# Zener–Hillert spacing and velocity of pearlite

## Question

A parent phase $\gamma$ of eutectoid composition transforms at undercooling $\Delta T=T_e-T$ into alternating parallel lamellae of $\alpha$ and $\beta$.

(a) Find the spacing $\lambda_c$ at which the driving force is used up by the $\alpha/\beta$ interfaces.
(b) Find how capillarity reduces the composition difference that drives diffusion.
(c) Find $v(\lambda)$ for diffusion through the parent phase.
(d) Find $v(\lambda)$ for diffusion along the growth front.
(e) Find the spacing of largest velocity and the dependence on $\Delta T$ in both cases.
(f) Evaluate the results for a model of pearlite in Fe–C with 0.77 wt% C at $\Delta T=$ 50 K.

## Premises and conventions

1. Growth is steady and isothermal, at velocity $v$ along $+z$. The spacing $\lambda$ is one full period, an $\alpha$ lamella plus a $\beta$ lamella. The fraction of the front covered by $\alpha$ is $f$.
2. All phases have the same constant density. The carbon concentration $c$ (mass per volume) is then proportional to the mass fraction $w$.
3. The lamellae have fixed compositions $c_\alpha<c_\beta$, and $C=c_\beta-c_\alpha$. The parent phase far ahead has the eutectoid composition $c_0$.
4. Interface energies are isotropic, and $\sigma$ is that of the $\alpha/\beta$ interface. Local equilibrium holds at the front and at the junctions of the three phases.
5. The front is treated as plane in the diffusion problem. Its curvature enters through the equilibrium compositions.
6. Composition shifts at the front are kept to first order in $\Delta T$ and $1/\lambda$.
7. $\Delta H>0$ is the heat released per mole of atoms and $V_m$ the volume per mole of atoms. $\Delta H$ and the transformation entropy are independent of temperature.
8. Among the possible spacings, the one with the largest $v$ is selected.

## Solution

### (a) Critical spacing

At $T_e$ the free energy change vanishes, so the entropy released is $\Delta H/T_e$. At $T=T_e-\Delta T$ the free energy released per volume is

$$G=\frac{1}{V_m}\left(\Delta H-T\frac{\Delta H}{T_e}\right)=\frac{\Delta H\,\Delta T}{V_mT_e}.\tag{1}$$

Each period contains two $\alpha/\beta$ interfaces, which cost an energy $2\sigma/\lambda$ per volume. Setting this equal to $G$ gives

$$\boxed{\lambda_c=\frac{2\sigma V_mT_e}{\Delta H\,\Delta T}}\tag{2}$$

### (b) Composition difference along the front

**Pressure in the lamellae.** Let $\theta_\alpha$ and $\theta_\beta$ be the angles by which the two front interfaces rise from the junction towards the parent phase. The force balance along $z$ is

$$\sigma=\sigma_{\alpha\gamma}\sin\theta_\alpha+\sigma_{\beta\gamma}\sin\theta_\beta .$$

The excess pressure in a lamella is interface energy times curvature. For a front $z(y)$ the curvature is $-\mathrm d(\sin\theta)/\mathrm dy$, where $\tan\theta=\mathrm dz/\mathrm dy$. Integration across each lamella gives the mean pressures $p_\alpha$ and $p_\beta$:

$$p_\alpha f\lambda=2\sigma_{\alpha\gamma}\sin\theta_\alpha,\qquad p_\beta(1-f)\lambda=2\sigma_{\beta\gamma}\sin\theta_\beta .$$

Adding these and using the force balance,

$$f p_\alpha+(1-f)p_\beta=\frac{2\sigma}{\lambda}.\tag{3}$$

**Equilibrium compositions.** Let $g(c)$ be the free energy per volume of the parent phase. Its tangent at $c$, read at $c_\alpha$, must equal the free energy of $\alpha$ plus the pressure term:

$$g(c)+g'(c)(c_\alpha-c)=g_\alpha+p_\alpha .$$

The derivative of the left side with respect to $c$ is $g''(c)(c_\alpha-c)$. Let $G_\alpha$ be the height of the tangent drawn at $c_0$, read at $c_\alpha$, above $g_\alpha$, and define $G_\beta$ likewise. To first order, the mean composition shifts from $c_0$ are

$$\delta_\alpha=\frac{G_\alpha-p_\alpha}{g''(c_0-c_\alpha)},\qquad \delta_\beta=-\frac{G_\beta-p_\beta}{g''(c_\beta-c_0)} .$$

In steady growth the mean composition of the product equals that of the parent phase, $fc_\alpha+(1-f)c_\beta=c_0$. Therefore $c_0-c_\alpha=(1-f)C$ and $c_\beta-c_0=fC$. Subtracting the shifts,

$$\delta_\alpha-\delta_\beta=\frac{f(G_\alpha-p_\alpha)+(1-f)(G_\beta-p_\beta)}{g''C f(1-f)} .$$

The tangent is a straight line through $g(c_0)$, so $fG_\alpha+(1-f)G_\beta=g(c_0)-fg_\alpha-(1-f)g_\beta=G$. With (3) and $2\sigma/\lambda=G\lambda_c/\lambda$,

$$\delta_\alpha-\delta_\beta=\Delta c\left(1-\frac{\lambda_c}{\lambda}\right),\qquad \Delta c=\frac{G}{g''Cf(1-f)} .\tag{4}$$

Here $\Delta c$ is the difference between the parent compositions in equilibrium with flat $\alpha$ and with flat $\beta$. To first order $g''$ is taken at $T_e$, so $\Delta c\propto G\propto\Delta T$.

### (c) Diffusion through the parent phase

In the frame moving with the front, with constant diffusivity $D$ and the parent phase at $z>0$,

$$D\nabla^2c+v\,\frac{\partial c}{\partial z}=0,\qquad -D\frac{\partial c}{\partial z}\bigg|_{z=0}=v\,(c-c_\varphi),$$

where $c_\varphi$ is $c_\alpha$ or $c_\beta$. Put $y=0$ at the centre of an $\alpha$ lamella and $k_n=2\pi n/\lambda$. The periodic, symmetric solution that tends to $c_0$ is

$$c=c_0+B_0e^{-vz/D}+\sum_{n\ge1}B_n\cos(k_ny)\,e^{-q_nz},\qquad q_n=\frac{v}{2D}+\sqrt{k_n^2+\frac{v^2}{4D^2}} .$$

The mean of the flux condition reproduces $c_0=fc_\alpha+(1-f)c_\beta$ and leaves $B_0$ free. For $n\ge1$ the cosine coefficient of $-c_\varphi(y)$ is

$$\frac{2C}{\lambda}\int_{-f\lambda/2}^{f\lambda/2}\cos(k_ny)\,\mathrm dy=\frac{2C\sin(n\pi f)}{n\pi},$$

and the flux condition becomes

$$(Dq_n-v)B_n=v\,\frac{2C\sin(n\pi f)}{n\pi}.$$

Now take the premise $v\ll2Dk_1$. Then $Dq_n-v\to Dk_n$, and

$$B_n=\frac{v\lambda C}{D}\,\frac{\sin(n\pi f)}{n^2\pi^2}.$$

The mean of $\cos(k_ny)$ is $\sin(n\pi f)/(n\pi f)$ over $\alpha$ and $-\sin(n\pi f)/[n\pi(1-f)]$ over $\beta$. Subtracting the mean compositions removes $B_0$. Since $1/f+1/(1-f)=1/[f(1-f)]$,

$$\delta_\alpha-\delta_\beta=\frac{v\lambda C\,P}{D f(1-f)},\qquad P=\sum_{n\ge1}\frac{\sin^2(n\pi f)}{(n\pi)^3}.$$

Equating this to (4) gives

$$\boxed{v=\frac{f(1-f)}{P}\,\frac{D}{\lambda}\,\frac{\Delta c}{C}\left(1-\frac{\lambda_c}{\lambda}\right)}\tag{5}$$

The two local-equilibrium conditions, one for each phase, fix the two unknowns $v$ and $B_0$. Their difference is sufficient for $v$.

### (d) Diffusion along the front

Now let diffusion in the bulk be absent. Carbon moves in a front layer of thickness $\delta$ with constant diffusivity $D_b$. Let $c$ be the parent composition that would be in equilibrium with the layer at position $y$, and let the layer concentration be $sc$ with constant $s$. The layer is in local equilibrium with the lamellae, so (4) applies to this $c$.

The layer receives carbon at the rate $vc_0$ per area and delivers $vc_\varphi$. Steady state requires

$$-s\delta D_b\,\frac{\mathrm d^2c}{\mathrm dy^2}=v(c_0-c_\varphi).$$

The right side is $v(1-f)C$ at $\alpha$ and $-vfC$ at $\beta$. Put $A=vC/(s\delta D_b)$, let $c_j$ be the value at the junctions, and measure $u$ from the centre of each lamella. The solutions are

$$c=c_j+\frac{A(1-f)}{2}\left(\frac{f^2\lambda^2}{4}-u^2\right)\ (\alpha),\qquad c=c_j-\frac{Af}{2}\left(\frac{(1-f)^2\lambda^2}{4}-u^2\right)\ (\beta).$$

At the junction to the right of an $\alpha$ lamella both slopes equal $-Af(1-f)\lambda/2$, so the flux is continuous. The mean of $a^2-u^2$ over $|u|<a$ is $2a^2/3$, hence

$$\delta_\alpha-\delta_\beta=\frac{A\lambda^2}{12}\left[(1-f)f^2+f(1-f)^2\right]=\frac{A\lambda^2f(1-f)}{12}.$$

Equating this to (4),

$$\boxed{v=\frac{12}{f(1-f)}\,\frac{s\delta D_b}{\lambda^2}\,\frac{\Delta c}{C}\left(1-\frac{\lambda_c}{\lambda}\right)}\tag{6}$$

### (e) Spacing of largest velocity

Let $x=\lambda/\lambda_c$. Both velocities vanish at $x=1$ and for $x\to\infty$ and are positive between. A single stationary point in this range is therefore the maximum.

**Parent-phase diffusion:**

$$\frac{\mathrm d}{\mathrm dx}\left(\frac1x-\frac1{x^2}\right)=\frac{2-x}{x^3}=0\quad\Rightarrow\quad \lambda=2\lambda_c,$$

$$\boxed{v_{\max}=\frac{f(1-f)}{4P}\,\frac{D}{\lambda_c}\,\frac{\Delta c}{C}\ \propto\ D\,\Delta T^2}\tag{7}$$

**Front diffusion:**

$$\frac{\mathrm d}{\mathrm dx}\left(\frac1{x^2}-\frac1{x^3}\right)=\frac{3-2x}{x^4}=0\quad\Rightarrow\quad \lambda=\tfrac32\lambda_c,$$

$$\boxed{v_{\max}=\frac{16}{9f(1-f)}\,\frac{s\delta D_b}{\lambda_c^2}\,\frac{\Delta c}{C}\ \propto\ s\delta D_b\,\Delta T^3}\tag{8}$$

The powers follow from $\Delta c\propto\Delta T$ and $1/\lambda_c\propto\Delta T$. The diffusivities are those at the growth temperature. At fixed transport coefficients, halving $\Delta T$ divides (7) by 4 and (8) by 8.

### (f) Numerical illustration

The model takes $\alpha$ as ferrite, $\beta$ as Fe$_3$C and the given carbon content as the eutectoid composition. Its remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| carbon content of $\alpha$ | 0.02 wt% |
| $T_e$ | 1000 K |
| $\Delta H$ | 4000 J/mol |
| $V_m$ | 7 cm³/mol |
| $\sigma$ | 0.7 J/m² |
| $\Delta w$ (for $\Delta c$) at this undercooling | 0.4 wt% |
| $D$ | 2 × 10⁻¹³ m²/s |
| $D_b$ | 2 × 10⁻¹² m²/s |
| $\delta$ | 0.5 nm |
| $s$ | 2 |

**Geometry.** Atomic masses of 55.845 amu for Fe and 12.011 amu for C give Fe$_3$C a carbon content of 6.69 wt%. The mass balance gives $f=$ 0.888, and the series gives $P=$ 0.00745. By premise 2, $\Delta c/C=\Delta w/(w_\beta-w_\alpha)=$ 0.0600.

**Critical spacing.** Equation (2) gives $\lambda_c=$ 49.0 nm.

**Results.** The two rows are separate limiting models.

| Transport path | $\lambda$ (nm) | $v_{\max}$ (nm/s) |
|---|---|---|
| parent phase, (7) | 98.0 | 820 |
| front layer, (8) | 73.5 | 890 |

**Check of the premise in (c).** For the first row, $v/(2Dk_1)=v\lambda/(4\pi D)=$ 0.0320, which is below $1/20$. These spacings and velocities are results of the model with its assumed parameters.

The growth velocity $v$ from (5) and (6) is plotted against the spacing $\lambda$ for the two transport paths, at $\Delta T=$ 50 K and with the other model parameters fixed at the values above. Both curves rise from zero at $\lambda_c$ and pass through a single maximum, at $\tfrac32\lambda_c$ for the front layer and at $2\lambda_c$ for the parent phase. Towards large spacings the front-layer velocity falls off faster.

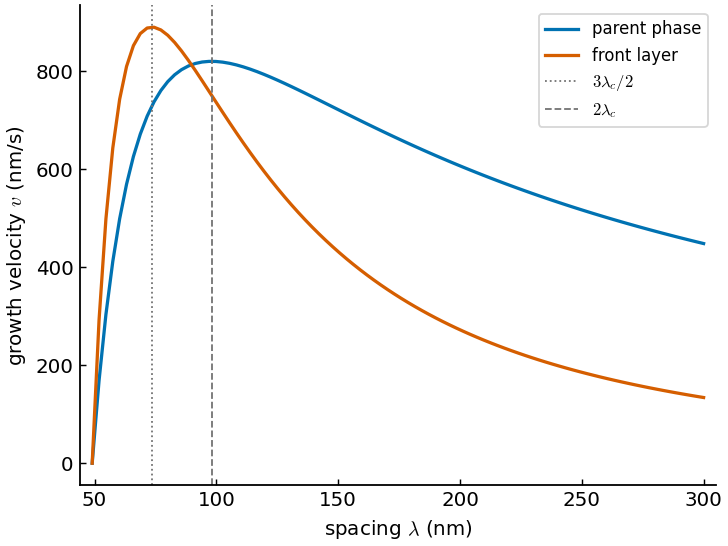

